# Error bounds of the unilateral gain approximation

## Statement

**Conventions.** A linear two-port is described at one frequency by $y_i=\sum_k S_{ik}x_k$, where $x_i$ are the incident and $y_i$ the outgoing waves at port $i$. Both refer to the same real, positive impedance and are scaled so that $|x_i|^2-|y_i|^2$ is the power entering port $i$. For a common-emitter transistor, port 1 is base–emitter and port 2 is collector–emitter. $\Gamma_s$ and $\Gamma_L$ are the reflection coefficients of source and load as seen from the two-port. The transducer gain $G_T$ is the power delivered to the load divided by the power available from the source. The unilateral gain $G_{TU}$ is the same expression with $S_{12}$ set to zero.

**Premises.** $|S_{11}|<1$, $|S_{22}|<1$, the terminated network has a stable sinusoidal steady state, and
$$\Gamma_s=S_{11}^*,\qquad \Gamma_L=S_{22}^* .$$

**Result.** Define the unilateral figure of merit
$$u=\frac{|S_{11}S_{22}S_{12}S_{21}|}{(1-|S_{11}|^2)(1-|S_{22}|^2)} .$$
If $u<1$, then
$$\frac{1}{(1+u)^2}\le\frac{G_T}{G_{TU}}\le\frac{1}{(1-u)^2}. \tag{1}$$

The condition $u<1$ is a separate premise: $u$ is proportional to $|S_{12}S_{21}|$, which the bounds on $|S_{11}|$ and $|S_{22}|$ leave free. Both limits in (1) are attained for suitable phases, so no narrower interval follows from the four magnitudes.

**Tolerance form.** The unilateral gain is guaranteed to lie within $E$ decibels of the true gain if
$$u\le 1-10^{-E/20}. \tag{2}$$

**Inverse form.** Three gain readings and $|S_{11}|$ determine $u$. Keep $\Gamma_L=S_{22}^*$ and let $G_0$, $G_+$, $G_-$ be the transducer gains for $\Gamma_s=0$, $+S_{11}^*$, $-S_{11}^*$. Write $\rho_1=|S_{11}|$, $\rho_2=|S_{22}|$, $m=\rho_1^2$, $M=(1+m)/(1-m)$ and $R_\pm=G_0/G_\pm$. Then
$$u^2=\tfrac12\left[M(R_+-2)+R_-\right], \tag{3}$$
$$u\cos\theta=\frac{R_--R_+}{4}-\frac{m}{1-m}, \tag{4}$$
where $\theta$ is the phase of $S_{12}S_{21}S_{11}^*S_{22}^*$. For nonzero $\rho_1$ and $\rho_2$ the transfer parameters have the magnitudes
$$|S_{21}|=\sqrt{G_0(1-\rho_2^2)},\qquad |S_{12}|=\frac{u(1-m)\sqrt{1-\rho_2^2}}{\rho_1\rho_2\sqrt{G_0}}. \tag{5}$$

## Problem

A model common-emitter silicon bipolar transistor is held at a fixed bias and driven with a small signal at 1 GHz. The following readings are made up for this exercise and rounded as data are.

| Quantity | Reading |
|---|---|
| $\rho_1$ | 0.600 |
| $\rho_2$ | 0.550 |
| $G_0$ | 12.04 dB |
| $G_+$ | 12.66 dB |
| $G_-$ | 8.00 dB |

Each gain is within $h_G=$ 0.005 dB of its true value, and each reflection magnitude is within $h_\rho=$ 0.0005. The terminations themselves are taken to equal the stated multiples of $S_{11}^*$ and $S_{22}^*$, so the errors are reading errors.

Find $u$, $|\theta|$, $|S_{21}|$ and $|S_{12}|$. Determine how the reading errors affect $u$, $|\theta|$ and $|S_{12}|$, and decide whether $u$ alone guarantees the unilateral gain to within 1 dB.

## Proof of the bounds

**Transducer gain.** Let the source emit a wave $s$ into a reflectionless termination. Then
$$x_1=s+\Gamma_s y_1,\qquad x_2=\Gamma_L y_2 .$$
The second row of the scattering relation gives $y_2(1-S_{22}\Gamma_L)=S_{21}x_1$. The first row, inserted into the source condition, gives $x_1(1-S_{11}\Gamma_s)=s+S_{12}\Gamma_s\Gamma_L y_2$. Eliminating $x_1$,
$$y_2=\frac{S_{21}\,s}{(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)-S_{12}S_{21}\Gamma_s\Gamma_L}.$$

The load receives $|y_2|^2(1-|\Gamma_L|^2)$. To find the available power, connect the source directly to a passive termination $\Gamma$. It absorbs
$$P=|s|^2\frac{1-|\Gamma|^2}{|1-\Gamma_s\Gamma|^2}.$$
The identity
$$|1-\Gamma_s\Gamma|^2-(1-|\Gamma_s|^2)(1-|\Gamma|^2)=|\Gamma-\Gamma_s^*|^2\ge0$$
shows that $P\le|s|^2/(1-|\Gamma_s|^2)$, with equality at $\Gamma=\Gamma_s^*$. Hence
$$G_T=\frac{|S_{21}|^2(1-|\Gamma_s|^2)(1-|\Gamma_L|^2)}{|(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)-S_{12}S_{21}\Gamma_s\Gamma_L|^2}. \tag{6}$$

**Ratio of the gains.** Setting $S_{12}=0$ in (6) removes the last term of the denominator. Division gives
$$\frac{G_T}{G_{TU}}=\frac{1}{|1-X|^2},\qquad X=\frac{S_{12}S_{21}\Gamma_s\Gamma_L}{(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)}.$$
With the conjugate terminations,
$$X=\frac{S_{12}S_{21}S_{11}^*S_{22}^*}{(1-|S_{11}|^2)(1-|S_{22}|^2)}=u\,e^{j\theta}.$$
The triangle inequality yields $1-u\le|1-X|\le1+u$. Since $u<1$, all three members are positive, and squaring and inverting them proves (1). The lower limit is reached at $\theta=\pi$ and the upper limit at $\theta=0$. Changing the phase of $S_{12}$ changes $\theta$ without changing any magnitude, so both cases are compatible with the same $u$.

**Tolerance.** In decibels the limits are $-20\log_{10}(1+u)$ and $-20\log_{10}(1-u)$. Because $(1+u)(1-u)\le1$, the upper limit has at least the magnitude of the lower one. Requiring $-20\log_{10}(1-u)\le E$ therefore suffices for both sides and gives (2).

## Proof of the inverse form

Put $\Gamma_s=tS_{11}^*$ with $t=0,\pm1$ and $\Gamma_L=S_{22}^*$ in (6). For $t=0$,
$$G_0=\frac{|S_{21}|^2}{1-\rho_2^2},$$
which is the first part of (5). For the other two settings, division of $G_0$ by the gain gives
$$R_+=(1-m)|1-X|^2,\qquad R_-=\frac{|1+m+(1-m)X|^2}{1-m},$$
where $X$ keeps its value at the conjugate terminations. With $p=\operatorname{Re}X=u\cos\theta$ and $w=|X|^2=u^2$, these become
$$R_+=(1-m)(1-2p+w),$$
$$R_-=\frac{(1+m)^2}{1-m}+2(1+m)p+(1-m)w .$$

In the difference $R_--R_+$ the terms in $w$ cancel:
$$R_--R_+=\frac{4m}{1-m}+4p .$$
This is (4). In the combination $(1+m)R_++(1-m)R_-$ the terms in $p$ cancel:
$$(1+m)R_++(1-m)R_-=2(1+m)+2(1-m)w .$$
Division by $2(1-m)$ gives (3). Solving the definition of $u$ for $|S_{12}|$ and inserting $|S_{21}|$ gives the second part of (5).

The readings depend on $X$ through $p$ and $w$, which are the same for $X$ and $X^*$. They therefore fix $|\theta|$ between 0 and $\pi$ but leave the sign of $\theta$ open.

## Solution: inferred parameters

The decibel differences give
$$R_+=10^{(G_0-G_+)/10}=0.8670,\qquad R_-=10^{(G_0-G_-)/10}=2.535,$$
with the gains in the exponents in decibels. Equations (3) and (4) then yield
$$u^2=0.0637,\qquad u\cos\theta=−0.145.$$
The inferred parameters are

- $u=$ 0.252
- $|\theta|=$ 125 degrees
- $|S_{21}|=$ 3.34
- $|S_{12}|=$ 0.102

The data satisfy $|u\cos\theta|<u$, as a real phase requires.

## Solution: propagation of the errors

**Figure of merit.** Let $\delta_0,\delta_+,\delta_-$ be the small relative errors of the three gains, and $\delta\rho_1$ the error of $\rho_1$. Then $\delta R_\pm=R_\pm(\delta_0-\delta_\pm)$. Since $dM/dm=2/(1-m)^2$ and $\delta m=2\rho_1\delta\rho_1$, equation (3) gives
$$\delta w=\tfrac12\left[(MR_++R_-)\delta_0-MR_+\delta_+-R_-\delta_-\right]-\frac{2\rho_1(2-R_+)}{(1-m)^2}\,\delta\rho_1 .$$
Equation (3) also says $MR_++R_-=2(w+M)$. Write $\varepsilon=(\ln10/10)\,h_G$, with $h_G$ in decibels, for the largest relative gain error to first order. Adding the magnitudes of all terms, for $R_+<2$, and using $\delta u=\delta w/(2u)$ gives the first-order half-width
$$\Delta u=\frac1u\left[\varepsilon(u^2+M)+\frac{\rho_1(2-R_+)}{(1-m)^2}\,h_\rho\right]. \tag{7}$$
As $u\to0$ at fixed $m$, $R_+$ is at most $(1-m)(1+u)^2$, so the bracket stays positive and finite while $\Delta u$ grows as $1/u$. Weak feedback is thus harder to infer from these readings. Here (7) gives $\Delta u=$ 0.013.

**Reverse transmission.** The logarithm of (5) contains $\ln u-\tfrac12\ln G_0$ and functions of $\rho_1$ and $\rho_2$. Collecting the terms that share a reading before taking magnitudes,
$$\frac{\Delta|S_{12}|}{|S_{12}|}=\varepsilon\left(\frac12+\frac{M}{u^2}\right)+h_\rho\left[\frac{\rho_1(2-R_+)}{u^2(1-m)^2}+\frac{1+m}{\rho_1(1-m)}+\frac{1}{\rho_2(1-\rho_2^2)}\right]. \tag{8}$$
The result is $\Delta|S_{12}|=$ 0.0056.

**Phase.** From $\cos\theta=p/u$,
$$\delta(\cos\theta)=\frac{\delta p}{u}-\frac{\cos\theta}{2w}\,\delta w,$$
$$\delta p=\tfrac14\left[(R_--R_+)\delta_0+R_+\delta_+-R_-\delta_-\right]-\frac{2\rho_1}{(1-m)^2}\,\delta\rho_1 .$$
The coefficients of $\delta_+$, $\delta_-$ and $\delta\rho_1$ in $\delta(\cos\theta)$ are
$$C_+=\frac{R_+}{4}\left(\frac1u+\frac{M\cos\theta}{w}\right),\qquad C_-=\frac{R_-}{4}\left(-\frac1u+\frac{\cos\theta}{w}\right),$$
$$C_\rho=-\frac{2\rho_1}{(1-m)^2}\left[\frac1u-\frac{(2-R_+)\cos\theta}{2w}\right].$$
The coefficient of $\delta_0$ is $-(C_++C_-)$, because a common factor in all three gains cancels from $R_\pm$. Hence
$$\Delta|\theta|=\frac{\varepsilon(|C_++C_-|+|C_+|+|C_-|)+h_\rho|C_\rho|}{|\sin\theta|}, \tag{9}$$
which equals 2.8 degrees.

**Intervals without linearisation.** While $R_+<2$ and $w>0$, the derivatives above show that $u$ increases with $G_0$ and decreases with $G_+$, $G_-$ and $\rho_1$. The same signs hold for $|S_{12}|$: the net coefficient of $\delta_0$ in its logarithm is $M/(2w)>0$. It also decreases with $\rho_2$. Both conditions hold throughout the stated error ranges. The extreme values therefore occur at two opposite corners of those ranges:

| Parameter | Smallest | Inferred | Largest |
|---|---|---|---|
| $u$ | 0.239 | 0.252 | 0.265 |
| $\lvert S_{12}\rvert$ | 0.0965 | 0.102 | 0.108 |

## Solution: consequence for the gain

With the inferred $u$, the bounds (1) are
$$−1.95\ \text{dB}\le10\log_{10}\frac{G_T}{G_{TU}}\le 2.53\ \text{dB}.$$
The readings also give the ratio itself, $G_T/G_{TU}=(1-m)/R_+$, or −1.32 dB. It lies between the bounds, and its negative sign means that the unilateral formula overestimates the gain of this model transistor.

An error $\Delta u$ shifts the lower and upper bounds, to first order, by
$$\frac{20}{\ln10}\frac{\Delta u}{1+u}=0.092\ \text{dB},\qquad \frac{20}{\ln10}\frac{\Delta u}{1-u}=0.15\ \text{dB}$$
in magnitude. The upper bound is the more sensitive one by the factor $(1+u)/(1-u)$. Using the largest $u$ in the table gives bounds that cover every value of $u$ allowed by the readings: −2.04 dB and 2.68 dB.

For $E=1$ dB, condition (2) requires $u\le$ 0.109. Even the smallest $u$ compatible with the readings exceeds this limit. The figure of merit therefore does not guarantee the unilateral gain to within 1 dB, and the ratio obtained from the readings confirms that the deviation is larger than 1 dB in this case.

The interval between the bounds widens as $u$ grows, and the upper bound is the first to leave the range of ±1 dB, at $u=$ 0.109. The curves are the limits (1) in decibels for the conjugate terminations $\Gamma_s=S_{11}^*$ and $\Gamma_L=S_{22}^*$. The point marks the ratio obtained from the readings, at $u=$ 0.252, which lies between the bounds and below −1 dB.

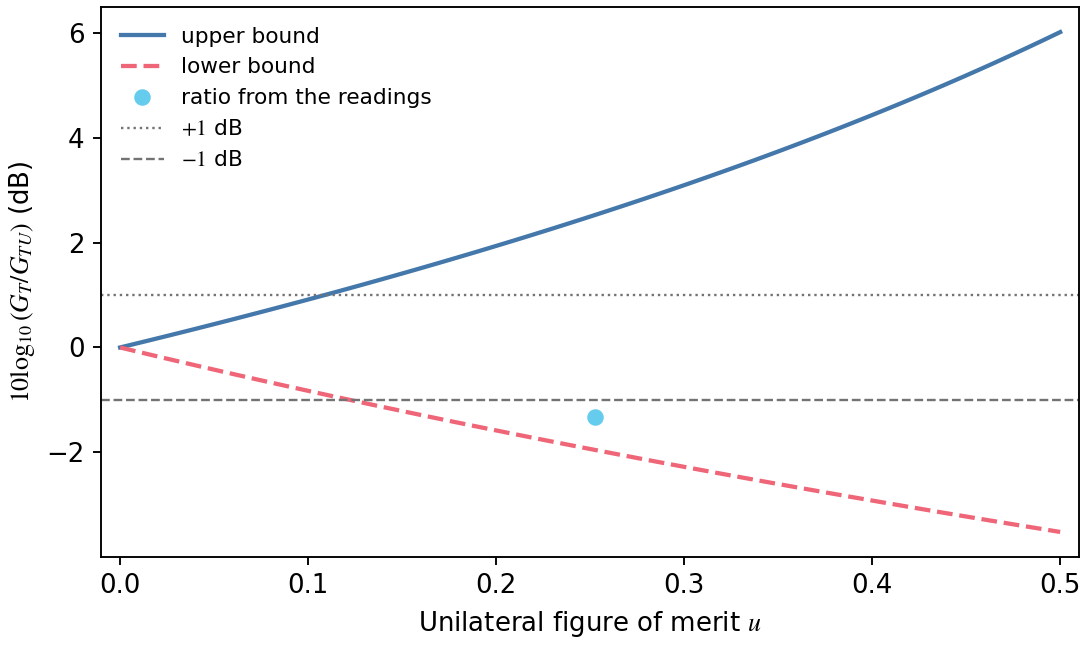

